# Dechannelling length of a harmonic axial channel

An ion travelling along a crystal axis is channelled while the energy of its transverse motion stays below a critical value $E_c$. Random scattering changes this energy until the ion leaves the channel. The dechannelling length $L$ is defined by the decay of the channelled fraction at large depth $z$, namely $F(z)\propto e^{-z/L}$. The model rests on five premises.

1. **Forward motion.** The ion is a classical, nonrelativistic particle of mass $M$, speed $v$ and beam energy $E_b=Mv^2/2\gg E_c$. The speed is constant, except where drag is added in Problems 6 and 7.
2. **Channel.** At a distance $r$ from the channel centre the potential is $U=E_c\,r^2/r_c^2$, which defines the channel radius $r_c$. With transverse momentum $\mathbf p$, the transverse energy is $E=K+U$, where $K=p^2/2M$.
3. **Heating.** The ion receives many small, independent transverse kicks with zero mean and no preferred direction. They add a mean energy $s$ per unit depth, independent of position, depth and $E$.
4. **Slow change.** The mean energy added during one oscillation in the channel is much smaller than $E_c$.
5. **Loss.** An ion is dechannelled when $E$ first reaches $E_c$, and it does not return.

## Problem 1. Motion and entry without scattering

(a) Find the oscillation wavelength $\lambda$ and the orbit average of $K$.

(b) A parallel beam, tilted by a small angle $\psi$ from the axis, illuminates the disc $r<r_c$ uniformly. Find the distribution of $E$ at entry and the fraction of these ions that is channelled.

**Solution.** (a) Writing $U=M\omega^2r^2/2$ gives $\omega=\sqrt{2E_c/(Mr_c^2)}$. During one period the ion advances by

$$\lambda=\frac{2\pi v}{\omega}=2\pi r_c\sqrt{\frac{E_b}{E_c}} .$$

The two transverse coordinates oscillate in time $t$ as $x=a_x\cos(\omega t+\delta_x)$ and $y=a_y\cos(\omega t+\delta_y)$, so that $E=M\omega^2(a_x^2+a_y^2)/2$. A squared sine averages to $1/2$ over a period, and therefore

$$\overline K=\frac{M\omega^2}{4}\left(a_x^2+a_y^2\right)=\frac E2 . \tag{1}$$

The result holds for straight, elliptical and circular transverse orbits alike.

(b) The tilt supplies a transverse momentum $Mv\psi$, so an ion entering at radius $r$ starts with $E=E_b\psi^2+U(r)$. An ion entering at the centre is channelled if $\psi$ is below the critical angle $\psi_c$. We define this angle and the reduced tilt $b$ by

$$\psi_c=\sqrt{\frac{E_c}{E_b}},\qquad b=\frac{\psi}{\psi_c}.$$

The fraction of the disc inside radius $r$ is $r^2/r_c^2=U/E_c$, so $U$ is uniformly distributed between $0$ and $E_c$. The entry energy thus has the constant density $1/E_c$ between $b^2E_c$ and $(1+b^2)E_c$. For $0\le b<1$ the part below $E_c$ is

$$F(0)=1-b^2 .$$

Throughout, $F$ is counted relative to the ions that enter inside the disc.

## Problem 2. Drift and spread of the transverse energy

Find the mean and the mean square of the change $\Delta E$ per unit depth, averaged over an orbit.

**Solution.** Over a short step $\Delta z$ the kicks add a momentum $\Delta\mathbf p$ without displacing the ion. The energy changes by

$$\Delta E=\frac{\mathbf p\cdot\Delta\mathbf p}{M}+\frac{|\Delta\mathbf p|^2}{2M}.$$

Angle brackets denote the average over kicks. The first term averages to zero, and premise 3 sets the average of the second to $s\,\Delta z$. Because no direction is preferred,

$$\langle\Delta p_x^2\rangle=\langle\Delta p_y^2\rangle=Ms\,\Delta z,\qquad \langle\Delta p_x\Delta p_y\rangle=0 .$$

In the limit of small kicks, the part of $\langle\Delta E^2\rangle$ that is linear in $\Delta z$ comes from the square of the first term:

$$\langle\Delta E^2\rangle=\frac{p^2}{M^2}\,Ms\,\Delta z=2Ks\,\Delta z .$$

Premise 4, which reads $s\lambda\ll E_c$, lets us replace $K$ by its orbit average (1). The two rates are then

$$\frac{\langle\Delta E\rangle}{\Delta z}=s,\qquad \frac{\langle\Delta E^2\rangle}{\Delta z}=sE . \tag{2}$$

Neither rate depends on the shape of the orbit, so the single variable $E$ describes the state of the ion. It drifts upward at a constant rate and performs a random walk whose variance grows faster at higher energy.

## Problem 3. The survival equation

Let $P(E,z)$ be the probability that an ion starting with transverse energy $E$ is still channelled after a depth $z$. Derive an equation for $P$, state its boundary conditions and express $F$ through it.

**Solution.** Split a path of length $z+\Delta z$ into a first step $\Delta z$ and a remainder $z$. After the first step the ion has energy $E+\Delta E$. Later kicks are independent of earlier ones and $s$ does not depend on depth, so

$$P(E,z+\Delta z)=\langle P(E+\Delta E,z)\rangle .$$

Expand the right side to second order in $\Delta E$, insert (2) and let $\Delta z\to0$. Higher moments drop out in the limit of small kicks, leaving

$$\frac{\partial P}{\partial z}=s\,\frac{\partial P}{\partial E}+\frac{sE}{2}\,\frac{\partial^2P}{\partial E^2}. \tag{3}$$

Three conditions complete the problem:

- $P(E,0)=1$ for $E<E_c$, because such an ion starts channelled.
- $P(E_c,z)=0$, by premise 5.
- $P$ stays bounded as $E\to0$, because it is a probability.

Averaging over the entry distribution of Problem 1 gives

$$F(z)=\frac1{E_c}\int_{b^2E_c}^{E_c}P(E,z)\,dE . \tag{4}$$

## Problem 4. The decay lengths

Find the solutions of (3) of the form $\varphi(E)\,e^{-z/\ell}$ that satisfy both boundary conditions. Which has the longest decay length $\ell$?

**Solution.** Introduce $\rho=\sqrt{E/E_c}$, which runs from $0$ to $1$. The derivatives become

$$\frac{d}{dE}=\frac{1}{2E_c\rho}\frac{d}{d\rho},\qquad \frac{d^2}{dE^2}=\frac{1}{4E_c^2\rho^2}\left(\frac{d^2}{d\rho^2}-\frac1\rho\frac{d}{d\rho}\right).$$

Equation (3) turns into

$$\frac{d^2\varphi}{d\rho^2}+\frac3\rho\frac{d\varphi}{d\rho}+\kappa^2\varphi=0,\qquad \kappa^2=\frac{8E_c}{s\ell}.$$

The substitution $\varphi=u/\rho$ gives Bessel's equation of order one:

$$\frac{d^2u}{d\rho^2}+\frac1\rho\frac{du}{d\rho}+\left(\kappa^2-\frac1{\rho^2}\right)u=0 .$$

Its solutions are $J_1(\kappa\rho)$ and $Y_1(\kappa\rho)$. The second makes $\varphi$ diverge at $\rho=0$ and is rejected. For $\kappa^2\le0$ the bounded solution is a constant or $I_1(|\kappa|\rho)/\rho$, and neither vanishes at $\rho=1$.

The loss condition therefore requires $J_1(\kappa)=0$. With $j_n$ the $n$-th positive zero of $J_1$, the modes and their decay lengths are

$$\varphi_n=\frac{J_1(j_n\rho)}{\rho},\qquad L_n=\frac{8E_c}{j_n^2\,s}. \tag{5}$$

| $n$ | $j_n$ | $L_n$ in units of $E_c/s$ |
|---|---|---|
| 1 | 3.832 | 0.545 |
| 2 | 7.016 | 0.163 |
| 3 | 10.173 | 0.0773 |

The first mode has the longest decay length, 3.35 times that of the second.

## Problem 5. The channelled fraction

(a) Find $F(z)$ for a tilt $0\le b<1$ and obtain the dechannelling length.

(b) Check the series by calculating the mean channelled path in two ways.

**Solution.** (a) Write $P=\sum_n c_n\varphi_n e^{-z/L_n}$. The initial condition $P=1$ becomes the Fourier–Bessel series $\rho=\sum_n c_nJ_1(j_n\rho)$. At the zeros of $J_1$ the following integrals hold:

$$\int_0^1\rho\,J_1(j_m\rho)J_1(j_n\rho)\,d\rho=\frac{J_0(j_n)^2}{2}\,\delta_{mn},\qquad \int_0^1\rho^2J_1(j_n\rho)\,d\rho=-\frac{J_0(j_n)}{j_n}.$$

Multiplying the series by $\rho J_1(j_n\rho)$ and integrating yields

$$c_n=-\frac{2}{j_nJ_0(j_n)} .$$

In (4), $dE/E_c=2\rho\,d\rho$. Since $J_0'=-J_1$, each mode contributes the weight

$$B_n=2c_n\int_b^1J_1(j_n\rho)\,d\rho=\frac{2c_n}{j_n}\left[J_0(j_nb)-J_0(j_n)\right].$$

The channelled fraction is thus

$$F(z)=\sum_{n=1}^\infty B_n\,e^{-z/L_n},\qquad B_n=\frac{4}{j_n^2}\left[1-\frac{J_0(j_nb)}{J_0(j_n)}\right]. \tag{6}$$

The function $J_1(j_1\rho)$ is positive for $0<\rho<1$, and $c_1>0$ because $J_0(j_1)<0$. Hence $B_1>0$ for every $b<1$. All other modes decay faster, so at large depth

$$\boxed{F(z)\to B_1e^{-z/L},\qquad L=\frac{8E_c}{j_1^2\,s}} \tag{7}$$

With $j_1$ = 3.832, the dechannelling length is $L$ = 0.545 $E_c/s$.

The tilt enters (7) through $B_1$ and leaves $L$ unchanged. On a logarithmic plot of $F$ against depth, a tilt keeps the final slope and moves the tail toward the surface by

$$\Delta z_{\rm tail}=L\,\ln\frac{B_1(0)}{B_1(b)} . \tag{8}$$

(b) The mean channelled path of an ion starting at $E$ is $\bar z(E)=\int_0^\infty P\,dz$. Integrating (3) over depth, with $P$ falling from one to zero, gives

$$s\,\frac{d\bar z}{dE}+\frac{sE}{2}\frac{d^2\bar z}{dE^2}=-1 .$$

A particular solution is $-E/s$, and the homogeneous solutions are a constant and $1/E$. The bounded solution that vanishes at $E_c$ is $\bar z=(E_c-E)/s$. Averaging it as in (4) gives

$$\int_0^\infty F\,dz=\frac{E_c}{2s}\left(1-b^2\right)^2 .$$

By (6) the same integral equals $\sum_nB_nL_n$. For $b=0$ the first six terms add up to 0.499 $E_c/s$, to be compared with $E_c/2s$. The length $L$ exceeds the mean path of an aligned beam by the factor $16/j_1^2$ = 1.09.

## Problem 6. The effect of drag

Add a stopping force $S$ directed against the velocity. Take $\gamma=S/(2E_b)$ to be constant, with $\gamma\lambda\ll1$, and keep $s$ and $E_c$ fixed. Bound the decay length $L_\gamma$ of the slowest mode.

**Solution.** The force acts for a time $\Delta z/v$ and reduces every momentum component by the fraction $S\,\Delta z/(Mv^2)=\gamma\,\Delta z$. The beam energy falls as $e^{-2\gamma z}$, and we consider depths at which $E_b\gg E_c$ still holds.

The beam energy does not appear in (2), so drag enters through the damping of $\mathbf p$. It lowers $K$ at the rate $2\gamma K$ per unit depth, which averages to $\gamma E$ by (1). The drift $s$ becomes $s-\gamma E$, while the mean square in (2) is unchanged. With primes denoting derivatives with respect to $E$, the modes obey

$$\frac{sE}{2}\varphi''+(s-\gamma E)\,\varphi'=-\frac{\varphi}{L_\gamma}.$$

Substituting $\varphi=e^{\gamma E/s}w$ gives

$$-\frac{sE}{2}w''-s\,w'+\frac{\gamma^2E}{2s}\,w=\left(\frac1{L_\gamma}+\gamma\right)w .$$

The first two terms form the operator of Problem 4. It is self-adjoint with weight $E$, and its lowest eigenvalue is $1/L$. The coefficient in the third term lies between $0$ and $\gamma^2E_c/(2s)$. By Rayleigh's variational principle, the lowest eigenvalue rises by an amount within the same limits:

$$\frac1L-\gamma\;\le\;\frac1{L_\gamma}\;\le\;\frac1L-\gamma+\frac{\gamma^2E_c}{2s}. \tag{9}$$

To first order, drag reduces the decay rate by $\gamma$. The result (7) is recovered for $\gamma L\to0$.

## Problem 7. Phosphorus in a model Si ⟨110⟩ channel

Phosphorus ions of mass 31 amu enter along Si ⟨110⟩ at 1 MeV. Represent the channel by a harmonic model with these assumed parameters:

- critical transverse energy $E_c$ = 400 eV,
- channel radius $r_c$ = 0.15 nm,
- heating rate $s$ = 0.5 eV/nm,
- stopping force at entry $S$ = 500 eV/nm, used in part (d).

The results belong to this model and are not measured properties of silicon.

(a) Find the critical angle and check premises 1 and 4.

(b) Find the dechannelling length.

(c) Compare an aligned beam with one tilted by 0.5°.

(d) Find how much drag changes the decay length.

**Solution.** (a) The ion speed is 2.49 × 10⁶ m/s. The critical angle is $\psi_c=\sqrt{E_c/E_b}$ = 0.0200 rad, or 1.15°. The ratio $E_b/E_c$ is 2500, as premise 1 requires.

The oscillation wavelength is $\lambda$ = 47.1 nm. The heating per oscillation, $s\lambda/E_c$ = 0.059, is below a tenth, in line with premise 4.

(b) The depth scale is $E_c/s$ = 800 nm. Equation (7) gives

**$L$ = 436 nm.**

The second mode decays over $L_2$ = 130 nm, and the mean channelled path of the aligned beam is 400 nm.

(c) The aligned beam has $F(0)=1$ and $B_1$ = 0.949. The tilted beam has $b$ = 0.436, so that $F(0)$ = 0.810 and $B_1$ = 0.553. The table compares the first six terms of (6) with the single exponential (7).

| Depth (nm) | Aligned, six modes | Aligned, first mode | Tilted, six modes | Tilted, first mode |
|---|---|---|---|---|
| 250 | 0.510 | 0.535 | 0.334 | 0.311 |
| 500 | 0.297 | 0.301 | 0.179 | 0.176 |
| 750 | 0.169 | 0.170 | 0.0994 | 0.0989 |
| 1000 | 0.0956 | 0.0957 | 0.0558 | 0.0557 |

In the last two rows the single exponential agrees with the six-mode sum to within 1 percent for both beams. By (7), a tenth of the aligned beam is still channelled at the depth $L\ln(10B_1)$ = 981 nm.

The tilt multiplies the tail by 0.582. By (8), this is equivalent to moving it 236 nm toward the surface.

Depth $z$ is varied in the plot, which shows $F$ on a logarithmic scale for the aligned beam and the beam tilted by 0.5°, with $E_c$ = 400 eV, $s$ = 0.5 eV/nm and no drag. The six-mode sum (6) approaches the single exponential (7) from below for the aligned beam and from above for the tilted one. Beyond about $L$ = 436 nm the curves become parallel straight lines, so the tilt leaves the slope unchanged and only moves the tail by 236 nm.

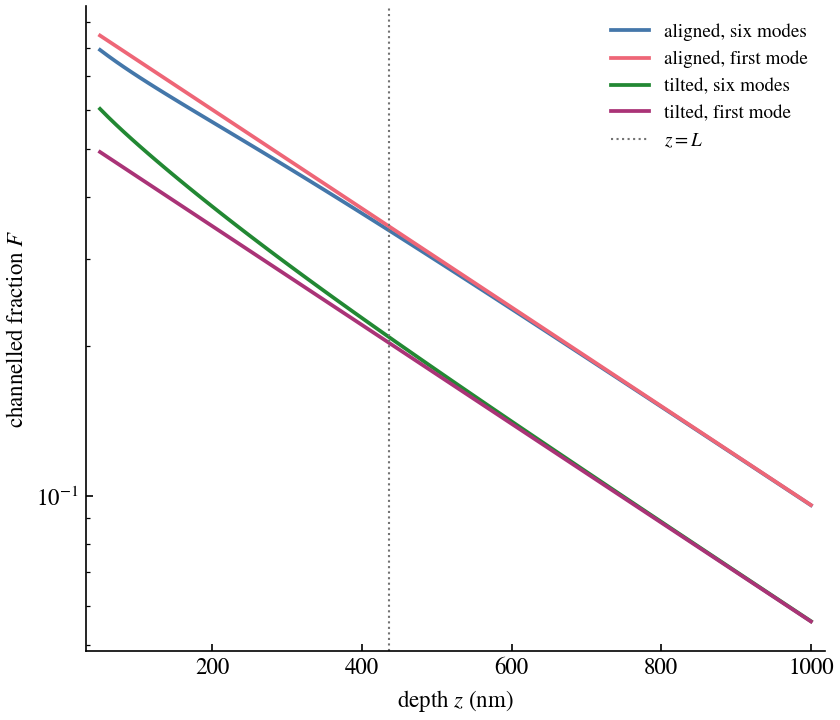

(d) Holding $\gamma$ at its entry value gives $1/\gamma=2E_b/S$ = 4000 nm. Then $\gamma\lambda$ = 0.012, which is below a tenth, and $\gamma L$ = 0.109.

The bounds (9) place $L_\gamma$ between 483 nm and 489 nm. In this model, drag therefore lengthens the dechannelling length of 436 nm by between 10.9 and 12.2 percent.